Corner pullback of a Gaussian-blurred right angle

An electron beam exposes a large right-angled corner in resist. Forward scattering and the finite beam width blur the deposited energy, and the printed contour cuts across the drawn corner. The goal is the distance between the drawn corner and the point where the contour crosses the diagonal. At each prompt marked "Predict", cover the lines below it and write down your own next step first.

1. Premises and conventions

The drawn pattern is the quadrant x > 0, y > 0. Its corner is the origin, and its two edges lie on the positive x and y axes. The derivation uses five premises.

(a) The quadrant receives a uniform area dose, and nothing else is exposed. This is the meaning of "isolated". The two sides extend without end, which is the meaning of "large".

(b) Energy contributions from different points of the pattern add linearly.

(c) A point exposure spreads its energy in the resist plane as

f(x, y) = [1/(πα²)] exp[−(x² + y²)/α²],

with the same α at every depth in the resist. The integral of f over the plane is 1.

(d) Backscattered energy is set to zero. Section 8 restores it and derives the direction of its effect.

(e) The printed contour is the line on which the deposited energy density equals a threshold. The threshold is half of the pad level E₀, which is the energy density deep inside the pattern.

The length α is the radius at which f has dropped to 1/e of its peak. The standard deviation σ along one axis follows from exp[−x²/(2σ²)] = exp(−x²/α²), so α = √2 σ.

The error function is erf(u) = (2/√π) ∫ exp(−v²) dv, taken from 0 to u. Its inverse is written inverf, so inverf(erf(u)) = u.

2. A straight edge comes first

A corner has two edges, so begin with one. Let the whole half-plane x > 0 be exposed.

Predict: where does the contour at half the pad level lie?

By linear addition, the energy density is E₀ times the integral of f(x − x′, y − y′) over all exposed points (x′, y′). The Gaussian is a product of a function of x − x′ and a function of y − y′. The integral over all y′ gives

[1/(α√π)] ∫ exp[−(y − y′)²/α²] dy′ = 1.

The x′ integral runs from 0 to ∞. Substitute v = (x′ − x)/α, so that dx′ = α dv and the lower limit becomes −x/α:

E(x)/E₀ = (1/√π) ∫ exp(−v²) dv, from −x/α to ∞.

Split the integral at v = 0. The part from 0 to ∞ equals √π/2. The integrand is even, so the part from −x/α to 0 equals (√π/2) erf(x/α). Hence

E(x)/E₀ = H(x/α), with H(u) = ½[1 + erf(u)].

The function H rises steadily from 0 at u = −∞ to 1 at u = +∞, and H(0) = ½. The contour of a straight edge therefore lies at x = 0, on the drawn edge. With this threshold a long edge needs no correction, and any displacement near the corner is due to the corner itself.

3. The corner

Predict: how does the expression change when the exposed region is the quadrant instead of the half-plane?

Now both integrals start at 0:

E(x, y)/E₀ = ∫∫ f(x − x′, y − y′) dx′ dy′, with x′ > 0 and y′ > 0.

The integrand is a product and the limits of x′ do not depend on y′, so the double integral is a product of two single integrals. Each is the integral of Section 2:

E(x, y)/E₀ = H(x/α) H(y/α) = ¼ [1 + erf(x/α)] [1 + erf(y/α)].

Two limits check this result. Deep inside, both factors tend to 1 and E tends to E₀, as the definition of the pad level requires. Far along one edge, with y much larger than α, the second factor tends to 1 and the straight-edge result returns.

4. Which side of the drawn corner?

Predict: what is the energy density at the drawn corner, and on which side of it does the contour pass?

At the origin both factors equal ½, so E(0, 0) = E₀/4. This is half of the threshold E₀/2. The density rises when either x or y grows, because H is an increasing function. The contour must therefore cross the diagonal inside the exposed quadrant.

The same reasoning places the whole contour. Its equation is

H(x/α) H(y/α) = ½.

Since H is less than 1 at every finite argument, each factor must exceed ½. That requires x > 0 and y > 0. The contour lies within the drawn quadrant and approaches the drawn edges far from the corner.

5. Solving on the diagonal

Let s be the distance from the drawn corner along the diagonal, positive towards the interior. A point on the diagonal has x = y, and Pythagoras gives s² = 2x². Hence x = y = s/√2. With u = s/(√2 α), the contour condition becomes

H(u)² = ½.

Predict: which root do you keep, and what equation does it give for erf(u)?

H is positive, so H(u) = +1/√2. Insert the definition of H:

½[1 + erf(u)] = 1/√2
1 + erf(u) = √2
erf(u) = √2 − 1.

The error function is strictly increasing, so there is one solution, u* = inverf(√2 − 1). Converting back with s = √2 α u gives the pullback d:

d = √2 α inverf(√2 − 1).

The numerical root is u* = 0.3853, so

d = 0.545 α = 0.771 σ.

The second form uses α = √2 σ. The two coefficients describe the same distance, so a quoted coefficient needs its width convention beside it.

Under the stated premises the ratio d/α is a pure number. The absolute dose and the threshold energy do not appear separately, because they enter through their ratio to the pad level, which premise (e) fixes.

You can check u* by hand. To third order, erf(u) = (2/√π)(u − u³/3). Set w = (√π/2)(√2 − 1), so that u − u³/3 = w. Try u = w + kw³. To third order in w, the left side is w + (k − 1/3)w³, which requires k = 1/3. This estimate gives u = 0.3836, beside the numerical root 0.3853.

6. Is the diagonal point the nearest one?

The distance d was measured along the diagonal. A different question is how close the contour comes to the drawn corner in any direction.

Predict: does some point off the diagonal come closer?

Consider the printed region, meaning all points with H(x/α) H(y/α) ≥ ½. By Section 4 it lies in x > 0, y > 0. Take the logarithm of the condition:

ln H(x/α) + ln H(y/α) ≥ −ln 2.

The slope of ln H(u) is

exp(−u²)/[√π H(u)].

For u > 0 the numerator falls and the denominator rises as u grows, so the slope falls. Thus ln H is concave there, and so is the sum of the two logarithms. The points at which a concave function is at least a given constant form a convex set. The printed region is therefore convex: the segment joining any two of its points stays inside it.

Suppose that its nearest point to the origin were off the diagonal. Exchanging x and y would give a second point of the region at the same distance. The midpoint of the two would also belong to the region, by convexity, and would be closer to the origin. This contradicts the assumption. The nearest point lies on the diagonal, and d is the shortest distance between the drawn corner and the printed contour.

7. What the result says about correction

First reverse the tone of the pattern: expose the whole plane except the quadrant.

Predict: does the contour move?

Linear addition gives the new density as E₀[1 − H(x/α) H(y/α)]. Setting it to E₀/2 again gives H(x/α) H(y/α) = ½. The contour is the same curve. The unexposed corner is rounded by the same distance d, because the threshold is midway between zero and the pad level.

Now return to the exposed quadrant and try to repair the corner with dose. Multiply the dose everywhere by q and keep the threshold energy at its old value E₀/2. The contour then obeys

q H(x/α) H(y/α) = ½.

Predict: which q brings the contour through the drawn corner, and what happens to the straight edges?

At the origin the product of the two factors is ¼, so q/4 = ½ and q = 2. Far along an edge one factor tends to 1, and the contour position x obeys 2H(x/α) = ½. This gives H(x/α) = ¼, or erf(x/α) = −½. Because erf is odd,

x = −α inverf(½) = −0.477 α.

The minus sign means outside the drawn pattern. Doubling the dose repairs the corner point and displaces the straight edges outward. The edges require q = 1 and the corner requires q = 2, so no single uniform dose factor puts both on their drawn positions. Within this model, such a correction needs a dose that varies with position or a changed pattern shape.

8. Restoring backscatter

Let a second Gaussian of range β > α carry η times the energy of the first. The normalised point spread is then

[f_α + η f_β]/(1 + η),

where each f has the form of premise (c) with the range in its subscript. Linear addition gives the level on the diagonal, relative to the new pad level:

L(s) = [H(s/(√2α))² + η H(s/(√2β))²]/(1 + η).

The threshold remains half of the pad level, so L = ½.

Predict: does backscatter increase or reduce the pullback?

Evaluate L at the old solution s = √2 α u*. The first squared factor equals ½. The argument in the second is u*α/β, which is smaller than u*, so the second squared factor is below ½. Therefore L < ½, and the contour has not yet been reached.

Next evaluate L at s = √2 β u*. Now the second squared factor equals ½ and the first is above ½, so L > ½. Since L increases with s, there is one crossing, and it lies between these points:

√2 α u* < d(η) < √2 β u*, for η > 0.

Backscatter increases the pullback when the threshold follows half of the pad level. Setting η = 0 returns the result of Section 5.

9. Numerical illustration: a 5000 V corner in ultrathin resist on silicon

Take a model of a corner exposed at 5000 V in ultrathin resist on silicon. The voltage, the resist and the substrate enter through the scattering parameters, which are assumed here. Let the forward range be an assumed α = 10 nm, equivalent to σ = 7.07 nm.

Predict: estimate the pullback before reading on.

With backscatter set to zero,

d = √2 × 10 nm × 0.3853 = 5.45 nm.

The crossing point has coordinates x = y = d/√2 = 3.85 nm. Doubling the dose would bring the contour to the drawn corner, but it would move each long edge outward by 4.77 nm.

To see what premise (d) does in this model, add backscatter with an assumed energy ratio η = 0.6 and an assumed range β = 200 nm. Solving L = ½ gives d(η) = 8.41 nm. For these parameters, the backscatter term multiplies the pullback by 1.54. The coefficient 0.545 thus belongs to the model with forward scattering alone, for which the corner pullback is 5.45 nm.

Both curves start from the same quarter of the pad level at the drawn corner, but the one with backscatter rises more slowly into the pattern and meets the threshold farther inside. They show the level L(s) along the diagonal, each relative to its own pad level, for α = 10 nm. The curve with backscatter has η = 0.6 and β = 200 nm, and the other has η = 0.

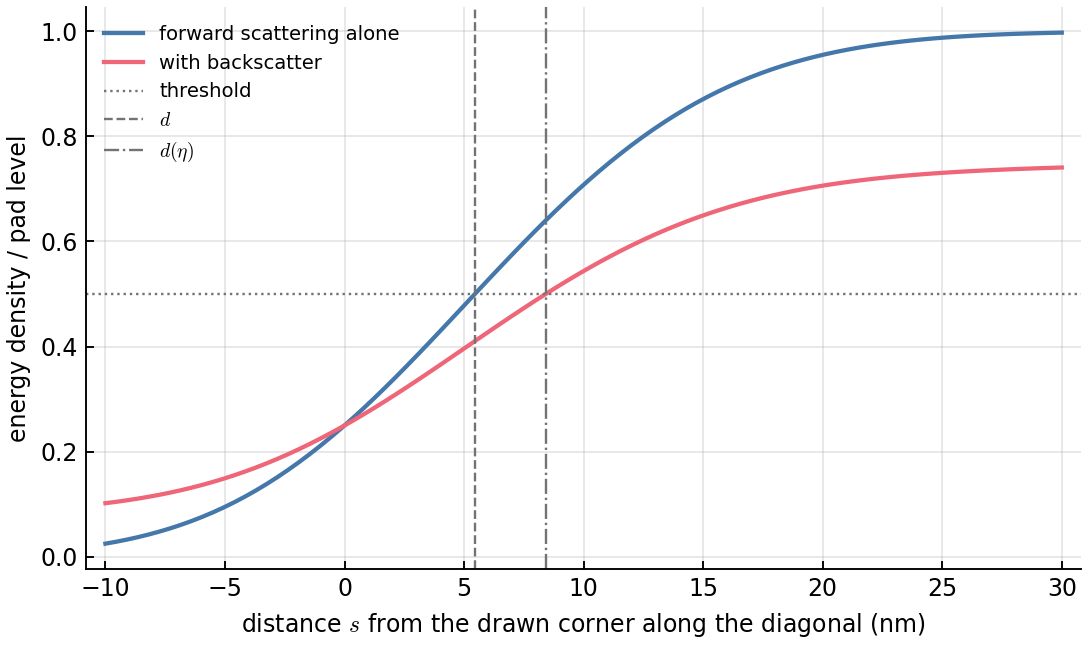

